# Valence-band offset from core levels: the Kraut formula

For a film of material B on a substrate of material A, the valence-band offset follows from three energy separations, each read within one photoemission spectrum:

$$\Delta E_v \equiv E_v^B(i)-E_v^A(i) = S - D_B + D_A . \tag{1}$$

Here $E$ is a binding energy, $v$ marks the valence-band maximum (VBM), and $(i)$ marks the sample that contains the interface. The three separations are

$$S = E_{cl}^B(i)-E_{cl}^A(i),\qquad D_X = E_{cl}^X(r)-E_v^X(r),\quad X=A,B, \tag{2}$$

where $cl$ marks one chosen core level per material and $(r)$ a thick reference sample of the pure material. This page derives (1), then the conduction-band offset, the error rule and the correction for a sloping potential.

## Conventions

Electron energies $\varepsilon$ count upward and binding energies $E$ count downward. The zero of both is the Fermi level of the spectrometer. With photon energy $h\nu$, kinetic energy $K$ in the spectrometer and spectrometer work function $\phi_{sp}$, the binding energy is

$$E = h\nu - K - \phi_{sp}. \tag{3}$$

Since binding energies count downward, $\Delta E_v>0$ means that the VBM of B lies below the VBM of A on the electron-energy scale.

Let $\mathcal E_N$ be the ground-state energy of the sample with $N$ electrons, and $\mathcal E_{N-1}^{\,j}$ its energy after an electron has left hole state $j$ behind. An electron that arrives with kinetic energy $K$ has the energy $K+\phi_{sp}$ above the chosen zero. With the recoil energy of the lattice set to zero, energy conservation reads

$$h\nu+\mathcal E_N=\mathcal E_{N-1}^{\,j}+K+\phi_{sp}.$$

Comparison with (3) gives

$$E_j=\mathcal E_{N-1}^{\,j}-\mathcal E_N . \tag{4}$$

A binding energy is therefore a difference of total energies. It includes the response of the other electrons to the hole.

## Premises

1. **Transferable separation.** The energy between the chosen core level and the VBM is the same in the reference sample of X as in the X part of the interface sample. 
2. **Flat potential.** Within the sampled depth, the macroscopic potential is constant in each reference sample and in each layer of the interface sample. For the interface sample this premise is relaxed further down.
3. **Common energy scale.** All energies in one spectrum share the same zero.

## A uniform potential shifts all levels alike

Give every electron in the sample an additional potential energy $u$. The Hamiltonian changes by

$$\mathcal H\;\to\;\mathcal H+u\,\hat N ,$$

where $\hat N$ counts electrons. The nuclei acquire a constant energy too, but it is the same before and after emission and cancels in (4).

Because $\mathcal H$ conserves the number of electrons, it commutes with $\hat N$. The eigenstates stay the same, and a state with $N$ electrons moves by $Nu$. Equation (4) then gives

$$E_j\;\to\;E_j+(N-1)u-Nu=E_j-u . \tag{5}$$

The shift does not depend on $j$. A core hole and a hole at the VBM are affected equally, whatever the interaction between the electrons. A positive $u$ raises the electron levels and lowers the binding energies.

This suggests a split of each binding energy in material X into two parts:

$$E_j^X=b_j^X-u_X . \tag{6}$$

The number $b_j^X$ belongs to the material, and $u_X$ is the macroscopic potential energy of an electron in that part of that sample. The zero of $u_X$ is a convention for each material: moving it by a constant changes $b_{cl}^X$ and $b_v^X$ together. Premise 1 states that $b_{cl}^X-b_v^X$ is the same in the reference and at the interface. With the zero of $u_X$ chosen so that $b_v^X$ agrees in both samples, $b_{cl}^X$ agrees as well.

## Derivation

**Step 1: the reference samples.** Let $u_X^r$ be the potential energy in the reference sample of X. Inserting (6) into the second definition in (2) gives

$$D_X=(b_{cl}^X-u_X^r)-(b_v^X-u_X^r)=b_{cl}^X-b_v^X . \tag{7}$$

The potential of the reference sample has dropped out.

**Step 2: the core levels at the interface.** Let $u_A$ and $u_B$ be the potential energies on the two sides of the interface. The first definition in (2) becomes

$$S=b_{cl}^B-b_{cl}^A-(u_B-u_A). \tag{8}$$

The difference $u_B-u_A$ contains the potential step produced by the interface dipole.

**Step 3: the wanted offset.** Equation (6) for the two band maxima gives

$$\Delta E_v=b_v^B-b_v^A-(u_B-u_A). \tag{9}$$

The same potential step appears in (8) and (9).

**Step 4: elimination.** Subtracting (8) from (9) removes the step:

$$\Delta E_v-S=-(b_{cl}^B-b_v^B)+(b_{cl}^A-b_v^A)=-D_B+D_A .$$

The last equality uses (7). Moving $S$ to the right-hand side gives (1).

**An equivalent form.** Define the core-level shift of X between its reference and the interface sample as $\delta_X=E_{cl}^X(i)-E_{cl}^X(r)$. Writing out (1) and regrouping the terms gives

$$\Delta E_v=\left[E_v^B(r)-E_v^A(r)\right]+\delta_B-\delta_A . \tag{10}$$

The VBM positions of two separate samples thus give the offset without further correction if and only if $\delta_A=\delta_B$. The core levels carry each VBM from its reference sample to the interface.

## What cancels

**Fermi level and uniform charging.** Suppose that the whole interface sample shifts by a potential energy $w$, so that $u_A$ and $u_B$ both grow by $w$. Their difference stays the same, and so do $S$ and $\Delta E_v$. A uniform charge-induced potential acts this way. So does a common displacement of the bands relative to the Fermi level. In a reference sample any uniform shift cancels in (7), and it may differ from one sample to the next.

**Errors of the energy scale.** Let the recorded value be $E_{rec}=(1+\eta)E+k$, with a scale error $\eta$ common to all spectra and a zero error $k$ that may differ between them. Each separation in (2) is a difference within one spectrum, so $k$ drops out. Each separation is multiplied by $1+\eta$, and (1) gives

$$\Delta E_{v,rec}=(1+\eta)\,\Delta E_v . \tag{11}$$

The resulting error is $\eta\,\Delta E_v$. It scales with the offset itself, while the error of a single separation $D_X$ is $\eta D_X$.

**Choice of the feature on the core line.** A core line may be located by its centroid, its maximum or one component of a doublet. Let the chosen feature of X lie at $E_{cl}^X+f_X$, with the same $f_X$ in the reference and at the interface. Then $S$ changes by $f_B-f_A$, while $-D_B+D_A$ changes by $-f_B+f_A$. The sum is unchanged. The same argument covers a switch to another core level of X whose distance from the first is the same in both samples.

**Exchange of labels.** Exchanging A and B turns $S$ into $-S$ and swaps $D_A$ with $D_B$. The right-hand side of (1) changes sign, as the definition of $\Delta E_v$ requires.

A bias in locating the VBM does not cancel in general. If the reading of $E_v^X(r)$ is too large by $\beta_X$, then $D_X$ is too small by $\beta_X$, and (1) gives an offset too large by $\beta_B-\beta_A$. The bias cancels when it is equal in the two materials.

## Conduction-band offset

The VBM has the electron energy $\varepsilon_v=-E_v$. The conduction-band minimum is the lowest energy at which an electron can be added, $\varepsilon_c=\mathcal E_{N+1}-\mathcal E_N$. The fundamental gap is

$$E_g=\varepsilon_c-\varepsilon_v .$$

A uniform potential energy $u$ raises both edges by $u$, so the gap is unaffected. Take as a further premise that each material has its bulk gap up to the interface. Define the conduction-band offset on the electron-energy scale:

$$\Delta E_c\equiv\varepsilon_c^B(i)-\varepsilon_c^A(i).$$

Inserting $\varepsilon_c=-E_v+E_g$ on both sides gives

$$\Delta E_c=(E_g^B-E_g^A)-\Delta E_v . \tag{12}$$

With these signs, $\Delta E_c>0$ means that the conduction-band minimum of B lies above that of A. If both offsets are positive, the two band edges of A lie inside the gap of B. Since $E_g$ is the fundamental gap, (12) connects the lowest conduction-band edges, wherever they lie in the Brillouin zone.

## Error of the offset

Let $\sigma_S$, $\sigma_A$ and $\sigma_B$ be the standard errors of $S$, $D_A$ and $D_B$. Equation (1) is linear with coefficients $+1$, $+1$ and $-1$. The variance of a linear combination is therefore

$$\sigma_v^2=\sigma_S^2+\sigma_A^2+\sigma_B^2+2\,\mathrm{cov}(S,D_A)-2\,\mathrm{cov}(S,D_B)-2\,\mathrm{cov}(D_A,D_B). \tag{13}$$

If the errors of the three separations are independent, the covariances vanish and the errors add in quadrature:

$$\sigma_v=\sqrt{\sigma_S^2+\sigma_A^2+\sigma_B^2}. \tag{14}$$

A positive covariance between $D_A$ and $D_B$ reduces $\sigma_v$. This is the statistical counterpart of the shared VBM bias that cancels. If the gaps are treated as fixed numbers, (12) gives $\Delta E_c$ the same standard error as $\Delta E_v$.

## Correction for a sloping potential

Now let the potential in the interface sample vary with depth. Put the interface at $z=0$ and let $z$ increase toward the surface. The film B fills $0<z<d$ and the substrate A fills $z<0$. In each layer the potential energy is taken as linear:

$$u(z)=u_X+g_Xz .$$

The slopes are small enough on the scale of a unit cell for (6) to hold locally. The core-level binding energy then depends on position as

$$E_{cl}^X(z)=E_{cl}^X(0)-g_Xz . \tag{15}$$

The offset is defined by the band edges extrapolated to $z=0$, so $S$ in (1) must be formed from the values $E_{cl}^X(0)$. The spectrum supplies averages over the sampled depth instead.

**Signal weights.** Assume a uniform density of emitting atoms in each layer and exponential attenuation along straight paths at angle $\theta$ to the surface normal. With attenuation length $\lambda_X$, the escape depth is $\ell_X=\lambda_X\cos\theta$. An electron from depth $d-z$ in the film has the weight $e^{-(d-z)/\ell_B}$, which is proportional to $e^{z/\ell_B}$. An electron from the substrate has a weight proportional to $e^{z/\ell_A}$; its attenuation in the film is a common factor.

**Centroids.** The recorded core line is a sum of displaced copies of one line shape. Its centroid is the weighted mean of the centroids of the copies. By (15), this mean depends on the mean position of emission. For the substrate,

$$\bar z_A=\frac{\int_{-\infty}^0 z\,e^{z/\ell_A}dz}{\int_{-\infty}^0 e^{z/\ell_A}dz}=\frac{-\ell_A^2}{\ell_A}=-\ell_A . \tag{16}$$

For the film, integration by parts gives

$$\int_0^d z\,e^{z/\ell_B}dz=\ell_B(d-\ell_B)e^{d/\ell_B}+\ell_B^2,\qquad \int_0^d e^{z/\ell_B}dz=\ell_B\left(e^{d/\ell_B}-1\right).$$

Their ratio is

$$\bar z_B=\frac{d}{1-e^{-d/\ell_B}}-\ell_B . \tag{17}$$

For $d\ll\ell_B$ this tends to $d/2$, the middle of the film. For $d\gg\ell_B$ it tends to $d-\ell_B$, one escape depth below the surface.

**Corrected formula.** The recorded separation of the centroids is

$$S_{rec}=S-g_B\bar z_B+g_A\bar z_A=S-g_B\bar z_B-g_A\ell_A .$$

Solving for $S$ and inserting it into (1) gives

$$\Delta E_v=S_{rec}-D_B+D_A+g_B\bar z_B+g_A\ell_A . \tag{18}$$

For $g_A=g_B=0$ this returns to (1). Uniform charging adds nothing to the slopes. Charging that varies linearly across a layer enters through $g_X$.

**Relation between the slopes.** An electron has the potential energy $u=-eV$ in the electrostatic potential $V$, so $g_X=eF_X$, where $F_X$ is the electric field along $+z$. Without free sheet charge at the interface, the normal component of the displacement field is continuous. With static dielectric constants $\epsilon_X$ and no spontaneous or piezoelectric polarization in either layer,

$$\epsilon_Ag_A=\epsilon_Bg_B . \tag{19}$$

## Worked example: AlAs on GaAs

Let A be GaAs with the Ga 3d level and B be AlAs with the Al 2p level. The table holds made-up readings for samples at 300 K. The centroid of each core line is used throughout.

| Sample | Feature | Binding energy (eV) |
|---|---|---|
| GaAs reference | Ga 3d | 19.30 |
| GaAs reference | VBM | 0.50 |
| AlAs reference | Al 2p | 73.60 |
| AlAs reference | VBM | 0.85 |
| AlAs on GaAs | Al 2p | 73.95 |
| AlAs on GaAs | Ga 3d | 19.50 |

**Separations.** The definitions (2) give

- $D_A$ = 18.80 eV for GaAs,
- $D_B$ = 72.75 eV for AlAs,
- $S$ = 54.45 eV at the interface.

**Valence-band offset.** With flat potentials, (1) gives $\Delta E_v$ = 54.45 − 72.75 + 18.80 = 0.50 eV. The VBM of AlAs lies below that of GaAs.

Form (10) shows the role of the core levels. The VBM readings of the two reference samples differ by 0.35 eV. From reference to interface, the Al 2p level shifts by 0.35 eV and the Ga 3d level by 0.20 eV. Adding the first shift and subtracting the second gives 0.50 eV again.

**Error.** Let the made-up standard errors be 0.02 eV for $S$, 0.03 eV for $D_A$ and 0.04 eV for $D_B$, all independent. Equation (14) gives $\sigma_v$ = 0.054 eV.

**Conduction-band offset.** The compiled fundamental gaps at 300 K are 2.16 eV for AlAs and 1.42 eV for GaAs (Wing 2021). Treated as fixed numbers in (12), they give $\Delta E_c$ = (2.16 − 1.42) eV − 0.50 eV = 0.24 eV. Both offsets are positive, so for these readings the band edges of GaAs lie inside the gap of AlAs.

**Sloping potential.** Now interpret the same interface readings with a potential that slopes. Assume a film thickness of 3 nm, an escape depth of 2 nm for Al 2p electrons in AlAs and of 2 nm for Ga 3d electrons in GaAs, and a slope $g_A$ of 5 meV/nm in GaAs. The compiled static dielectric constants at 300 K are 12.87 for GaAs (Rakita 2019) and 10.06 for AlAs (Ioffe Institute). Without free interface charge and without spontaneous or piezoelectric polarization, (19) gives $g_B$ = 6.40 meV/nm.

The mean emission position in the film is $\bar z_B$ = 1.86 nm by (17). The two correction terms in (18) add up to 21.9 meV, which is less than $\sigma_v$. The corrected offsets of this model sample are $\Delta E_v$ = 0.52 eV and $\Delta E_c$ = 0.22 eV.

The slope correction in (18) is compared with the standard error $\sigma_v$ as the film thickness $d$ varies, for three slopes $g_A$. The escape depths are held at $\ell_A$ = 2 nm and $\ell_B$ = 2 nm, and the dielectric constants and $\sigma_v$ keep their values from above. The correction grows with thickness, and for $g_A$ = 5 meV/nm it exceeds $\sigma_v$ once the film is thicker than about 8.7 nm.

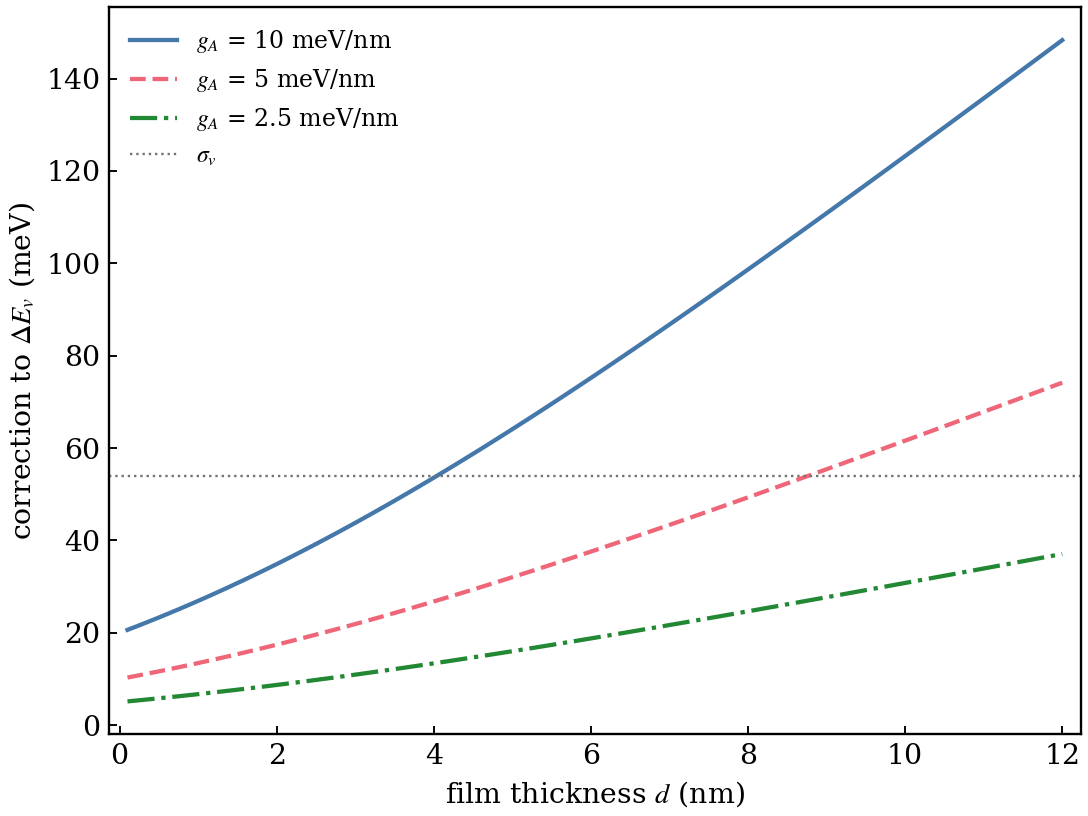

